# Where the slow-particle charge factor is good to 1 %

A charged point particle of spin ½ and mass $m$ scatters from a static electric potential. To first order in the potential and without photon loops, the rate contains a factor $|J^0|^2$, averaged over spin. The simplest choice for a slow particle is $J^0=1$. A better one keeps the terms of order $1/m^2$, which bring in the Darwin and spin-orbit corrections. The curves mark where each choice misses the exact Dirac result by 0.1 % or 1 %; below a curve, the error is smaller. Units have $\hbar=c=1$.

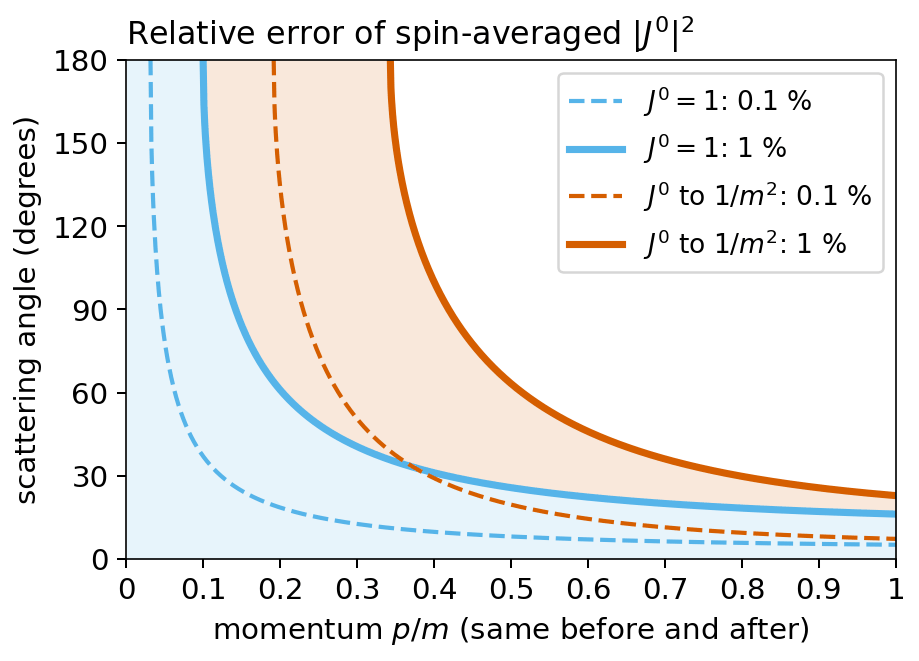

Follow the two solid curves and read the largest angle allowed at each momentum. The eye manages a degree or two on the flat parts, and about three degrees where the orange curve is steep. Each angle $\theta$ then gives a momentum transfer, $q=2p\sin(\theta/2)$.

| $p/m$ | blue limit | $q/m$ there | orange limit | $q/m$ there |
|---|---|---|---|---|
| 0.2 | 61° | 0.20 | all angles | – |
| 0.4 | 31° | 0.21 | 100° | 0.61 |
| 0.6 | 22° | 0.23 | 46° | 0.47 |
| 0.8 | 18° | 0.25 | 30° | 0.41 |
| 1.0 | 16° | 0.28 | 23° | 0.40 |

## What the table adds

Both solid curves fall to the right, but the two $q$ columns run in opposite directions. The allowed momentum transfer grows slowly for $J^0=1$ and shrinks for the corrected formula.

The exact factor explains the first trend. With $E=\sqrt{p^2+m^2}$ it is

$$|J^0|^2_{\text{exact}}=1-\frac{q^2}{4E^2}.$$

Setting $J^0=1$ drops the second term, so a 1 % error means $q\approx0.2\,E$. Between $p/m=0.2$ and $1$, $E$ rises from $1.02\,m$ to $1.41\,m$, and the blue limit on $q$ rises with it.

The corrected formula gives instead

$$|J^0|^2_{\text{corr}}=1-\frac{q^2}{4m^2}+\frac{p^2q^2}{16m^4}.$$

Its leading correction has $m$ where the exact factor has $E$, and the last term repairs only part of the difference. For small $p/m$ the remaining error is $3p^2q^2/16m^4$. It contains $p$ as well as $q$, so a gentle deflection does not by itself make the expansion accurate: a faster particle must be deflected more gently still.

## What the correction buys

Dividing the size of the corrected formula's error by that of $J^0=1$ gives

$$\frac{\text{error with correction}}{\text{error of }J^0=1}=\frac{p^2}{4m^2}\left(3-\frac{p^2}{m^2}\right).$$

The angle has dropped out. One point on the figure therefore settles the gain for a whole vertical line. Find where the solid blue curve crosses the dashed orange one: there the simple formula is wrong by 1 % and the corrected one by 0.1 %. Drop down to the momentum axis and put your reading into the ratio; it should come out close to 0.1. At that momentum the correction is worth a factor of ten at every angle, including straight back. To the left it is worth more. To the right it is worth less, and at $p=m$ it only halves the error.

## The range

For 1 % accuracy in this factor:

- **$J^0=1$** serves at all angles up to $p\approx0.10\,m$, where the solid blue curve meets the top edge. For an electron that is a kinetic energy of about 2.5 keV.
- **$J^0$ to order $1/m^2$** serves at all angles up to $p\approx0.34\,m$, or about 29 keV for an electron.
- **Above these momenta**, each formula still serves in a forward cone, whose edge is the angle in the table. In the white region, use the exact factor, which is no longer to write than the corrected one.